Chain and ring with one orbital per site: working notes

Conventions. I put one orbital |j⟩ on each site j of a chain with spacing a. The orbitals are orthonormal. The Hamiltonian H has the on-site element ⟨j|H|j⟩ = e0 and the neighbour element ⟨j+1|H|j⟩ = ⟨j|H|j+1⟩ = −t with t > 0; all other elements are zero. Electrons do not interact, and each orbital state takes two of them, one per spin. The elementary charge is e > 0, so an electron carries −e. These premises hold throughout unless a problem changes one of them.

PROBLEM 1. The infinite chain

Find the energies of the extended states and the width of the band.

Solution. I expand the state as ψ = Σ_j c_j |j⟩ and project Hψ = Eψ on site j:

E c_j = e0 c_j − t (c_(j−1) + c_(j+1)).

The equation has the same form at every site, so I try c_j = exp(i k a j). The left neighbour contributes the factor exp(−ika) and the right neighbour exp(ika). Their sum is 2 cos(ka), hence

E(k) = e0 − 2t cos(ka).

Adding 2π/a to k leaves every amplitude unchanged, so I keep −π/a < k ≤ π/a.

To see whether other bounded states exist, I put c_j = z^j. The site equation becomes z + 1/z = (e0 − E)/t. The product of its two roots is 1. If |E − e0| > 2t, both roots are real and neither has modulus 1, so every nonzero solution grows without limit in at least one direction. Bounded states therefore need |E − e0| ≤ 2t, which is the range covered by E(k).

The cosine runs from −1 to 1. The band extends from e0 − 2t at k = 0 to e0 + 2t at k = π/a, and its width is 4t.

PROBLEM 2. The mass at the band edges

Define the effective mass by 1/m* = (1/ħ²) d²E/dk². Find it at both edges, and compare the band with the parabola that has the bottom mass. Evaluate the mass for a row of coupled quantum dots in a semiconductor.

Solution. Two derivatives of E(k) give

d²E/dk² = 2t a² cos(ka).

At k = 0 the cosine is 1, so the bottom mass is

m* = ħ²/(2t a²).

At k = π/a the cosine is −1, and the mass is −ħ²/(2t a²). Stronger coupling or wider spacing makes the bottom mass smaller, the spacing through its square.

For the comparison I use 1 − cos x = 2 sin²(x/2):

E(k) − (e0 − 2t) = 4t sin²(ka/2).

Since |sin x| ≤ |x|, the right side is at most t a² k², which equals ħ²k²/(2m*). The parabola touches the band at k = 0 and lies above it at every other k.

For the dots I take a model row with an assumed coupling t = 0.05 meV and an assumed spacing a = 100 nm. The formula gives a bottom mass of 0.0762 electron masses. This mass describes motion from dot to dot in the model; it follows from t and a alone.

PROBLEM 3. Closing the chain into a ring

Join N ≥ 3 sites into a ring with N equal bonds. Find the levels and their degeneracies.

Solution. Each site still has two neighbours with coupling −t, so the site equation of Problem 1 stays valid. Site j + N is now the same site as j, which demands c_(j+N) = c_j. With c_j = exp(i k a j) this means exp(i k a N) = 1, or

ka = 2πm/N, m an integer.

The levels are

E_m = e0 − 2t cos(2πm/N).

Here a is the bond length, and k labels the phase step ka from one site to the next. The bending of the ring enters through the matrix elements alone, which I have set equal for all bonds.

Changing m by N changes no amplitude, so there are N different labels. Two states with labels m and m′ have the overlap

(1/N) Σ_j exp[2πi (m′ − m) j/N].

This is a geometric sum. It vanishes unless m′ − m is a multiple of N. The N states are thus orthogonal and fill the N-dimensional space of the orbitals, so no level is missing.

The cosine is even, so m and −m have the same energy. They are different states unless 2m is a multiple of N. This leaves m = 0 as a single level at the bottom, and for even N also m = N/2 as a single level at the top. All other levels are pairs.

For N = 6 the energies relative to e0 are −2t, −t (twice), t (twice) and 2t.

PROBLEM 4. Which electron numbers close a shell

Call a filling closed if every energy level, with all its degenerate states, is either full or empty. Find the closed fillings of the ring.

Solution. I choose the labels so that |m| ≤ N/2. The angle 2π|m|/N then lies between 0 and π, where the cosine falls. With t > 0 the energy therefore rises with |m|.

The lowest level m = 0 takes 2 electrons. Each pair ±m takes 4. After n filled pairs the ring holds

4n + 2 electrons, n = 0, 1, 2, ..., with 2n < N.

The upper end depends on the parity of N. For odd N the last pair has n = (N − 1)/2, and the count is then 2N, the full band. For even N the last pair has n = N/2 − 1 and brings the count to 2N − 2. The single top level adds two more, so the full band of 2N electrons is a further closed filling, although 2N is then a multiple of 4. Below the full band, the rule is 4n + 2 for both parities.

The sign of t matters for odd N. A triangle with t < 0 has its pair below the single level and closes at 4 electrons.

PROBLEM 5. A magnetic flux through the ring

Thread a flux Φ through the ring. Number the sites counterclockwise and count Φ positive when the counterclockwise line integral of the vector potential A is positive. Let the field act through the Peierls phase alone. Find the levels.

Solution. By the Peierls substitution, the hop of a charge −e from site j to site j + 1 acquires the factor exp(iθ_j), where θ_j is −e/ħ times the line integral of A along the bond. The reverse hop acquires the complex conjugate. The phases around the ring add up to −eΦ/ħ. With the flux quantum Φ0 = h/e this is −2πΦ/Φ0.

I may redistribute the phases over the bonds. Multiplying the orbitals by factors exp(iχ_j) changes each bond phase by a difference of two χ at its ends. These differences cancel in the sum around the ring, and a change of orbital phases leaves the energies alone. So I give all bonds the same phase

θ = −2πΦ/(NΦ0).

The site equation becomes

E c_j = e0 c_j − t [exp(iθ) c_(j−1) + exp(−iθ) c_(j+1)].

The amplitudes remain periodic, c_j = exp(2πi m j/N). Inserting them gives E = e0 − 2t cos(2πm/N − θ), or

E_m(Φ) = e0 − 2t cos[2π(m + Φ/Φ0)/N].

The flux shifts m to m + Φ/Φ0. A whole quantum moves each label to the next integer and restores the same set of levels. Reversing the flux also restores the set, with m replaced by −m. All distinct spectra are therefore found between Φ = 0 and Φ = Φ0/2.

PROBLEM 6. Half a quantum and the Möbius ring

Find the closed fillings at Φ = Φ0/2. Show that a ring without flux has the same levels if one of its bonds has the opposite sign.

Solution. I write μ = m + 1/2 for the shifted label. The values are ±1/2, ±3/2 and so on. The lowest level is now a pair, μ = ±1/2, and it takes 4 electrons. The next pair takes 4 more. The closed fillings are

4n electrons, n = 1, 2, ..., with 2n ≤ N.

For even N the N/2 pairs exhaust the band, and the last closing is 2N. For odd N there are (N − 1)/2 pairs. One state remains, with μ = N/2; the label μ = −N/2 differs from it by N and names the same state. This single level lies at the top, e0 + 2t, and filling it gives the full band of 2N electrons as an additional closing.

For the second part, I use the freedom of Problem 5 to collect the whole phase on one bond. At half a quantum the total is −π, and exp(−iπ) = −1. That bond has the element +t, while all others keep −t.

The same sign change describes a Möbius ring in this model: the orbitals turn gradually along the ring, so that after one round an orbital meets its neighbour with its lobes exchanged. I assume that the twist leaves the magnitude t of every bond equal. The amplitudes then obey c_(j+N) = −c_j, which requires ka = 2π(m + 1/2)/N. A Möbius ring without flux therefore closes its shells at 4n.

PROBLEM 7. What a closed shell gains

For an even number M of electrons with 0 < M < 2N, compare the ground-state energies at zero flux and at half a quantum.

Solution. A closed shell occupies M/2 neighbouring labels μ placed symmetrically about zero. They are integers at zero flux and half-integers at half a quantum. I need the sum S of cos(2πμ/N) over them. Each term obeys

2 sin(π/N) cos(2πμ/N) = sin[2π(μ + 1/2)/N] − sin[2π(μ − 1/2)/N].

Neighbouring terms cancel in the sum. The highest label is (M/2 − 1)/2, so the two remaining end terms give

S = sin[πM/(2N)] / sin(π/N).

With two electrons per state, the closed-shell energy is

E_closed = M e0 − 4t sin[πM/(2N)] / sin(π/N).

This form serves M = 4n + 2 at zero flux and M = 4n at half a quantum.

In the opposite cases the last two electrons enter a pair that has room for four. The energy is then the mean of the closed-shell energies for M − 2 and M + 2 electrons. With x = πM/(2N), I use

sin(x − π/N) + sin(x + π/N) = 2 sin x cos(π/N).

The result is

E_open = M e0 − 4t cos(π/N) sin[πM/(2N)] / sin(π/N).

For N ≥ 3 the factor cos(π/N) lies between 0 and 1, so the closed shell has the lower energy. Zero flux favours 4n + 2 electrons, and half a quantum favours 4n.

PROBLEM 8. Four dots at the corners of a square

Bend four of the model dots of Problem 2 into a square of side a, with the same t along each side and no coupling across the diagonals. Put in four electrons. Find the energy and the gap as functions of flux, and the field that closes the shell best. Spin splitting by the field is left out of the model.

Solution. With N = 4 and f = Φ/Φ0, the labels m = 0, −1, 1, 2 give the energies relative to e0

−2t cos(πf/2), −2t sin(πf/2), 2t sin(πf/2), 2t cos(πf/2).

For 0 < f ≤ 1/2 they stand in ascending order. Four electrons fill the first two levels. Their energy relative to 4e0 is

−4t [cos(πf/2) + sin(πf/2)] = −4√2 t cos[π(f − 1/2)/2].

It falls from −4t at f = 0 to −4√2 t at f = 1/2. The gap between the highest filled and the lowest empty state is 4t sin(πf/2). It grows from zero to 2√2 t.

At which flux is the gap above four electrons widest? The plot shows the four levels of the square relative to e0, in units of the fixed coupling t, over one flux quantum. The second and third levels from below meet at zero flux and again at a whole quantum, and they are farthest apart at half a quantum, where the levels form two pairs and four electrons fill the lower one.

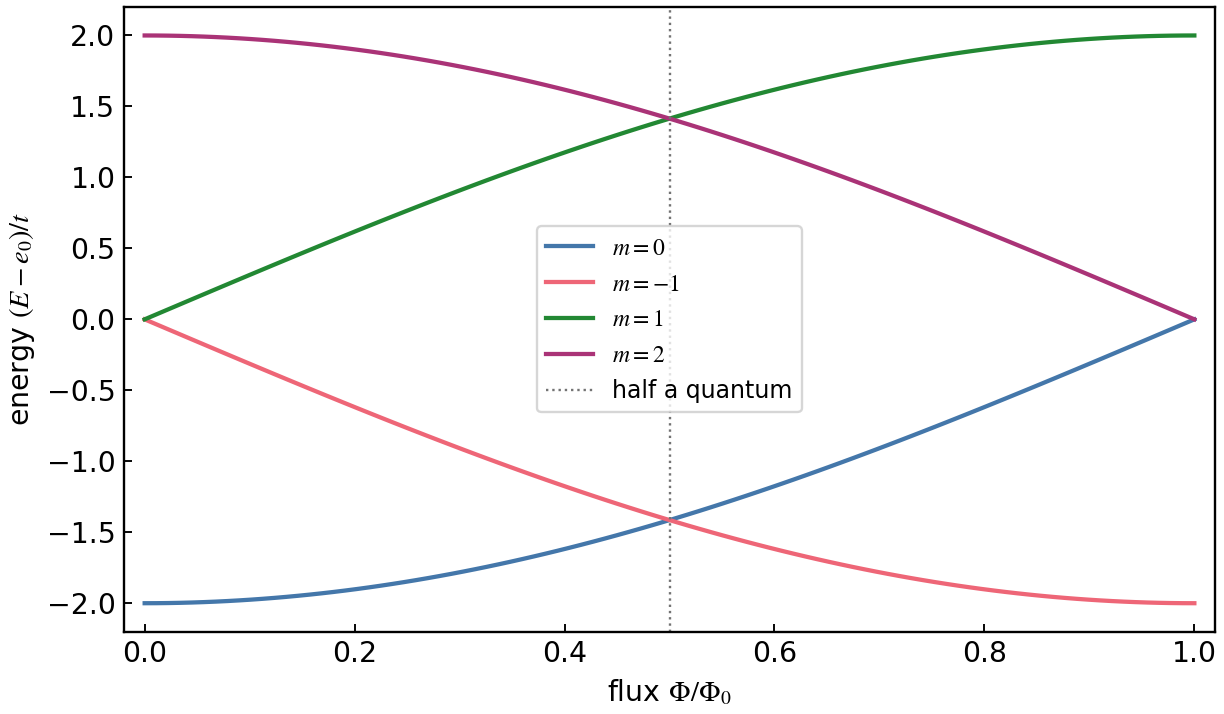

Half a quantum through the area a² needs the field

B = h/(2e a²),

which is 0.207 T for the model square. The gap there is 0.141 meV, and the four electrons lie 0.0828 meV below their energy at zero field.

PROBLEM 9. Square cyclobutadiene

Model the π electrons of square cyclobutadiene by one p orbital on each of four carbon sites, perpendicular to the molecular plane, and one electron per site. I assume t = 2.5 eV and a side of 1.45 Å. Find (a) the filling at the square geometry, (b) the energy gained over two separate bonds, (c) the fillings and the field that would close a shell, and (d) the response to a rectangular distortion.

Solution.

(a) Problem 3 with N = 4 gives e0 − 2t, e0 (twice) and e0 + 2t. From lowest to highest they span 10.0 eV. Two electrons fill the lowest level. The other two enter the pair at e0, which could hold four, so the shell is open. There are 6 ways to place two electrons in four spin states: one triplet, with three members, and three singlets. Without interaction all six have the same energy.

The pair can be written with the real amplitudes (1, 0, −1, 0) and (0, 1, 0, −1). Each state lives on one diagonal. Its occupied sites have no bond between them, which is why its energy is e0.

(b) The total energy is 4e0 − 4t. A separate bond of two sites has the levels e0 − t and e0 + t. Two such bonds with four electrons have the energy 4e0 − 4t as well. In this model, joining them into a square gains nothing.

(c) By Problem 4 the square closes at 2 and at 6 electrons, and at 8 when the band is full. Four electrons are missing from this list. They would close the shell in a Möbius ring of four sites or at half a flux quantum, where the energy relative to 4e0 would be −4√2 t. For the assumed side, half a quantum needs a perpendicular field of 9.84 × 10⁴ T.

(d) I let two opposite bonds strengthen to t + δ and the other two weaken to t − δ, with |δ| < t. The four sign patterns (1, 1, 1, 1), (1, 1, −1, −1), (1, −1, −1, 1) and (1, −1, 1, −1) solve the site equations, with the bonds 1–2 and 3–4 strengthened. Their energies relative to e0 are

−2t, −2δ, 2δ, 2t.

The distortion splits the pair. Four electrons now fill the two lowest levels, and their energy relative to 4e0 is

−4t − 4|δ|.

The gain is linear in |δ|. I add an assumed elastic cost Kδ²/2 with K = 20 per eV. The change of the total energy,

ΔE = −4|δ| + Kδ²/2,

is negative for small nonzero δ whatever the positive value of K. The square is thus not a minimum of this model. Setting the derivative to zero for δ > 0 gives δ = 4/K, and inserting it gives ΔE = −8/K. The two signs of δ correspond to two equivalent rectangles.

With the assumed K, δ is 0.200 eV, the energy falls by 0.400 eV, and the gap 4|δ| is 0.800 eV. The open shell of the four-site ring has turned into a closed one by making its bonds unequal.